# Appendix: The abrupt high-low (n⁺-n) junction in equilibrium

An abrupt step of the donor density from $N_1$ to a lower value $N_2$ produces a potential step, an electric field and a transfer of electrons. For non-degenerate electrons the electron density, the potential and the field at the interface follow in closed form, and the profile follows by one quadrature on each side.

## 1. Premises and conventions

1. The junction is planar, and all quantities depend on $x$ alone. The heavily doped layer fills $x<0$ and the lightly doped layer fills $x>0$.
2. Both layers are the same semiconductor, with the same permittivity $\varepsilon$, conduction-band density of states $N_c$ and electron affinity.
3. The donors are fully ionized. Their density is $N_1$ for $x<0$ and $N_2$ for $x>0$, with $N_1>N_2>0$. There is no other fixed charge, no sheet charge at $x=0$, and the charge of holes is omitted.
4. The system is in thermal equilibrium at a uniform temperature $T$, and the electrons obey Boltzmann statistics.
5. For $x\to\pm\infty$ the electrostatic potential $\psi$ tends to constants and the field tends to zero.

The elementary charge $q$ is positive, $k$ is the Boltzmann constant, and logarithms are natural. The field is $E=-d\psi/dx$, so a positive field points from the heavy to the light side. Equations are in SI form, and a prime denotes $d/dx$.

## 2. Bulk densities and the total step

In equilibrium the Fermi level $E_F$ is constant. The conduction-band edge is $E_c=\text{const}-q\psi$, with the same constant on both sides by premise 2. Boltzmann statistics, $n=N_c\exp[-(E_c-E_F)/kT]$, therefore give

$$n(x)\propto \exp\!\left[\frac{q\psi(x)}{kT}\right] \tag{1}$$

with one constant of proportionality for the whole junction. Poisson's equation is

$$\psi''=-\frac{q}{\varepsilon}\,(N-n),\qquad N=\begin{cases}N_1,&x<0\\ N_2,&x>0.\end{cases} \tag{2}$$

Far from the interface $\psi$ tends to a constant. By (1) so does $n$, and by (2) so does $\psi''$. A non-zero limit of $\psi''$ would make $|\psi'|$ grow without bound, against premise 5. The limit is thus zero, which means

$$n(-\infty)=N_1,\qquad n(+\infty)=N_2.$$

The ratio of these densities, inserted in (1), gives the total potential step

$$V=\psi(-\infty)-\psi(+\infty)=\frac{kT}{q}\ln\frac{N_1}{N_2}. \tag{3}$$

The heavy side has the higher electrostatic potential.

## 3. Reduced equations

Let $\varphi$ be the potential drop measured from the heavy bulk in units of $kT/q$:

$$\varphi(x)=\frac{q}{kT}\,[\psi(-\infty)-\psi(x)],\qquad n=N_1e^{-\varphi}.$$

Further define

$$r=\frac{N_2}{N_1},\qquad U=\ln\frac{1}{r}=\frac{qV}{kT},\qquad L_i=\sqrt{\frac{\varepsilon kT}{q^2N_i}}\quad(i=1,2).$$

Here $0<r<1$ and $U>0$, and $L_1$ and $L_2$ are the Debye lengths of the two layers. Since $\varphi''=-(q/kT)\psi''$, equation (2) becomes

$$L_1^2\varphi''=1-e^{-\varphi}\quad(x<0),\qquad L_1^2\varphi''=r-e^{-\varphi}\quad(x>0). \tag{4}$$

The boundary values are $\varphi(-\infty)=0$ and $\varphi(+\infty)=U$, with $\varphi'\to0$ at both ends. The charge density is finite and there is no sheet charge, so $\varphi$ and $\varphi'$ are continuous at $x=0$.

## 4. First integrals

Multiply the first equation of (4) by $\varphi'$. Its left side is then $L_1^2(\varphi'^2/2)'$. Integration from $-\infty$ to a point $x\le0$ gives

$$\frac{L_1^2}{2}\varphi'^2=\int_0^{\varphi}(1-e^{-s})\,ds=\varphi-1+e^{-\varphi}\equiv g(\varphi). \tag{5}$$

Multiply the second equation by $\varphi'$ and integrate from a point $x\ge0$ to $+\infty$. The upper limit contributes no field, so the left side is $-L_1^2\varphi'^2/2$. After a change of sign,

$$\frac{L_1^2}{2}\varphi'^2=\int_{\varphi}^{U}(e^{-s}-r)\,ds=e^{-\varphi}-r-r(U-\varphi), \tag{6}$$

where $e^{-U}=r$ was used.

## 5. Matching at the interface

Let $a=\varphi(0)$ be the reduced drop on the heavy side. Both (5) and (6) hold at $x=0$, and $\varphi'(0)$ is common to them. Hence

$$a-1+e^{-a}=e^{-a}-r-r(U-a).$$

The exponentials cancel, because the electron density is continuous while the donor density jumps. What remains is linear in $a$:

$$a(1-r)=1-r-rU .$$

Division by $1-r$ gives

$$a=1-\frac{rU}{1-r}=1-\frac{N_2}{N_1-N_2}\ln\frac{N_1}{N_2}. \tag{7}$$

The reduced drop on the light side is the remainder,

$$b=U-a=\frac{U}{1-r}-1. \tag{8}$$

In volts the two drops are $akT/q$ and $bkT/q$. The linear equation can also be written as

$$N_1a+N_2b=N_1-N_2, \tag{9}$$

which states that the drops, weighted with the donor densities of their layers, add up to the difference of these densities.

## 6. Bounds on the two drops

The inequality $\ln y<y-1$ holds for positive $y\ne1$.

- With $y=1/r$ it gives $U<(1-r)/r$, so $rU/(1-r)<1$ and $a>0$.
- With $y=r$ it gives $U>1-r$, so $b>0$.
- Since $rU/(1-r)$ is positive, $a<1$.

The heavy side therefore takes a positive drop smaller than $kT/q$, whatever the doping ratio.

The heavy side also takes the smaller share. Put $z=(1-r)/(1+r)$, so that $0<z<1$ and

$$U=\ln\frac{1+z}{1-z}=2\left(z+\frac{z^3}{3}+\frac{z^5}{5}+\dots\right)>2z .$$

From (7) and (8), $b-a=U/z-2$, which is positive. Thus $a<U/2<b$.

The heavy-side drop $a$ is compared with the light-side drop $b$, both in units of $kT/q$, as the doping ratio $N_1/N_2$ varies; no other parameter enters. The two drops are nearly equal for a small doping step. As the ratio grows, $a$ levels off below its bound, while $b$ continues to rise and takes up most of the step.

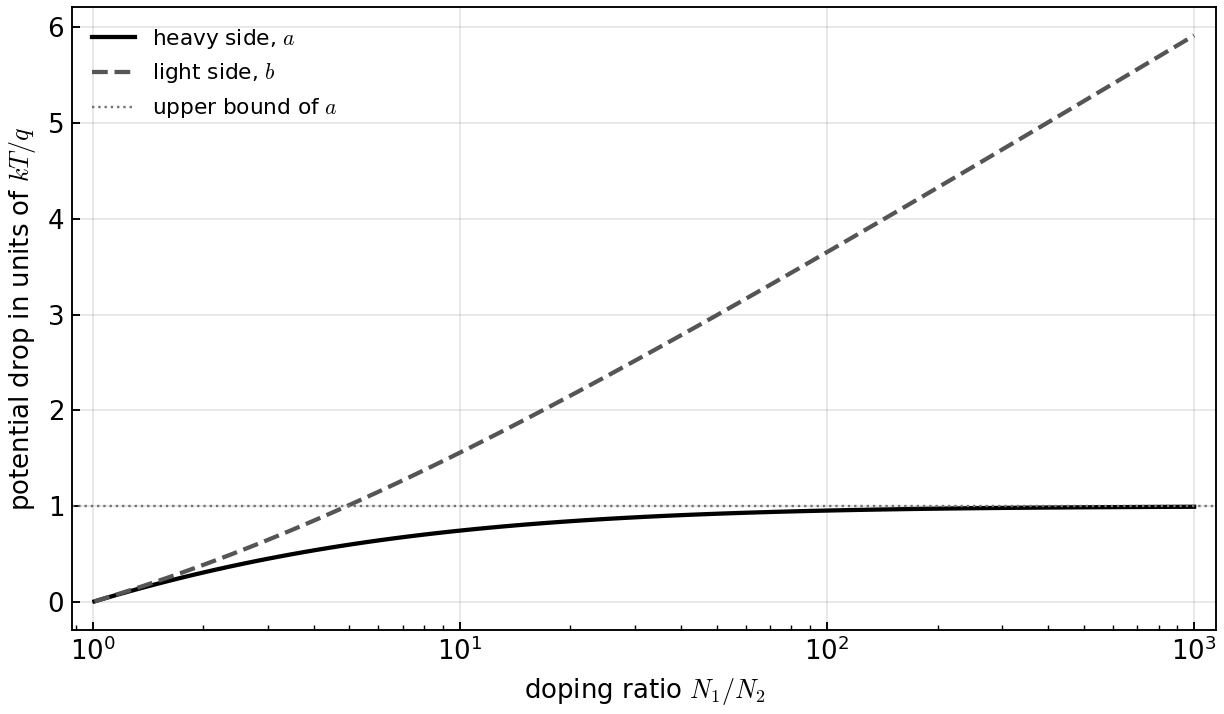

## 7. Direction of the field and monotonic profile

The function $g$ in (5) is positive except at $\varphi=0$, because $e^{-\varphi}>1-\varphi$ for $\varphi\ne0$. Suppose $\varphi'$ vanished at some $x_0\le0$. Then $g(\varphi(x_0))=0$ and $\varphi(x_0)=0$. The constant $\varphi=0$ solves the heavy-side equation with the same initial values at $x_0$. By the uniqueness theorem for initial-value problems $\varphi$ would be zero throughout $x\le0$, against $a>0$. So $\varphi'$ has one sign for $x\le0$. Since $\varphi$ goes from 0 to $a>0$, that sign is positive.

On the light side let $w=U-\varphi$. Equation (6) becomes

$$\frac{L_2^2}{2}w'^2=e^{w}-1-w, \tag{10}$$

since $L_2^2=L_1^2/r$. The right side is positive except at $w=0$. The same argument, now with $w(0)=b>0$, shows that $w'$ has one sign, and $w$ falls from $b$ to 0.

Hence $\varphi$ rises throughout, and $n$ falls monotonically from $N_1$ to $N_2$. The heavy side is depleted and positively charged, the light side is accumulated and negatively charged, and $E>0$.

## 8. Electron density at the interface

With (7), the density $n(0)=N_1e^{-a}$ is

$$n(0)=N_1\exp\!\left[-1+\frac{N_2}{N_1-N_2}\ln\frac{N_1}{N_2}\right]. \tag{11}$$

To see its symmetry, take the logarithm and collect terms:

$$\ln n(0)=-1+\frac{(N_1-N_2)\ln N_1+N_2\ln N_1-N_2\ln N_2}{N_1-N_2}
=-1+\frac{N_1\ln N_1-N_2\ln N_2}{N_1-N_2}.$$

Here the densities inside logarithms are numbers in one common unit. Exponentiation gives

$$n(0)=\frac1e\left(\frac{N_1^{N_1}}{N_2^{N_2}}\right)^{1/(N_1-N_2)}, \tag{12}$$

the identric mean of the two donor densities. It is unchanged when $N_1$ and $N_2$ are exchanged, and by Section 7 it lies between them.

## 9. Interface field and transferred electrons

The field is $E=(kT/q)\varphi'$. Equation (5) at $x=0$ and the definition of $L_1$ give

$$E(0)^2=\left(\frac{kT}{q}\right)^2\frac{2}{L_1^2}\,(a-1+e^{-a})
=\frac{2kTN_1}{\varepsilon}\,(a-1+e^{-a}), \tag{13}$$

and $E(0)$ is the positive root. Replacing $a-1$ by (7) yields the form

$$E(0)^2=\frac{2kT}{\varepsilon}\left[n(0)-\frac{N_1N_2}{N_1-N_2}\ln\frac{N_1}{N_2}\right]. \tag{14}$$

This is the largest field in the junction: by (2), $E'=(q/\varepsilon)(N-n)$ is positive on the depleted side and negative on the accumulated side.

Integration of the same equation over each half-space gives the number of electrons per area that have moved from the heavy to the light side:

$$S=\int_{-\infty}^{0}(N_1-n)\,dx=\int_0^{\infty}(n-N_2)\,dx=\frac{\varepsilon E(0)}{q}. \tag{15}$$

The two integrals agree because the field vanishes at both ends, so the junction as a whole is neutral.

## 10. Spatial profile

The signs found in Section 7 allow the square roots of (5) and (10) to be taken. Separation of variables gives

$$x=-L_1\int_{\varphi}^{a}\frac{ds}{\sqrt{2(s-1+e^{-s})}}\quad(x\le0), \tag{16}$$

$$x=L_2\int_{w}^{b}\frac{ds}{\sqrt{2(e^{s}-1-s)}}\quad(x\ge0). \tag{17}$$

For small $s$ both radicands behave as $s^2$, so each integral diverges logarithmically when its lower limit tends to zero. The bulk values are therefore reached at infinite distance, as the boundary conditions require.

These formulas also prove that the solution exists. They define monotonic functions that satisfy the first integrals. Differentiating the first integrals and dividing by the non-zero slope restores (4), while the choice of $a$ makes the slope continuous at $x=0$. The solution is unique, because the premises led to these formulas without a free constant.

## 11. Small and large doping steps

Since $r=e^{-U}$, equation (7) can be written as

$$a=1-\frac{U}{e^U-1}. \tag{18}$$

The quotient $(e^U-1)/U=\int_0^1e^{Ut}\,dt$ grows with $U$, so $a$ grows with the doping ratio. Its limits are as follows.

- **Small step, $U\to0$.** From (18), $a/U=1/U-1/(e^U-1)\to1/2$. The two sides share the step equally.
- **Large step, $U\to\infty$ at fixed $N_1$.** Here $a\to1$ and $n(0)\to N_1/e$. The drop on the heavy side approaches $kT/q$, and the remainder of the step lies on the light side.

The function $g(a)$ increases for $a>0$, and $g(1)=1/e$. With $a<1$, equation (13) therefore bounds the field for every $N_2<N_1$:

$$E(0)<E_{\max}=\sqrt{\frac{2kTN_1}{e\,\varepsilon}}, \tag{19}$$

where $e$ is the base of natural logarithms. The bound is approached in the limit of a large step.

## 12. Illustration: drift layer on a 4H-SiC buffer

Consider a 4H-SiC buffer with $N_1=$ 10¹⁸ cm⁻³ under a drift layer with $N_2=$ 10¹⁶ cm⁻³, at $T=$ 300 K. The $x$ axis points from the buffer into the drift layer. The relative permittivity along this axis is an assumed model parameter, 10. All premises of Section 1 are adopted, including full ionization. The lengths, the field and the transferred density below are those of this model.

**Holes.** The compiled band gap of 4H-SiC is 3.26 eV (Deguchi, 2016; temperature not stated), and it is used here at the chosen temperature. Let the effective densities of states of both bands have the assumed value 2 × 10¹⁹ cm⁻³. For non-degenerate carriers the product of electron and hole densities is $N_cN_v\exp(-E_g/kT)$, where $N_v$ belongs to the valence band and $E_g$ is the gap. The hole density is largest where $n$ is smallest, in the drift-layer bulk. There it is a fraction 6.9 × 10⁻⁴⁹ of $N_2$, which is consistent with omitting the hole charge in this model.

**Potential.** The thermal voltage is $kT/q=$ 25.9 mV, and the reduced step is $U=$ 4.605. Equation (3) gives $V=$ 119 mV. Equations (7) and (8) give $a=$ 0.9535 and $b=$ 3.652. The drop is thus 24.6 mV in the buffer and 94.4 mV in the drift layer. The buffer takes 20.7 percent of the step.

**Interface density.** Equation (11) gives $n(0)=$ 3.85 × 10¹⁷ cm⁻³.

**Field and charge.** The Debye lengths are $L_1=$ 3.78 nm and $L_2=$ 37.8 nm. The bracket in (13) is $a-1+e^{-a}=$ 0.339, so the interface field is $E(0)=$ 5.63 × 10⁴ V/cm. Its bound from (19) is 5.87 × 10⁴ V/cm. By (15), $S=$ 3.11 × 10¹¹ cm⁻² electrons have passed from the buffer into the drift layer.

**Reach of the accumulation.** The electron density in the drift layer is $n=N_2e^w$, so it has fallen to twice the donor density where $w=\ln2$. Equation (17) places this point at $x=$ 44.8 nm. Between the interface and this point, the drift layer holds more than twice as many electrons per volume as donors.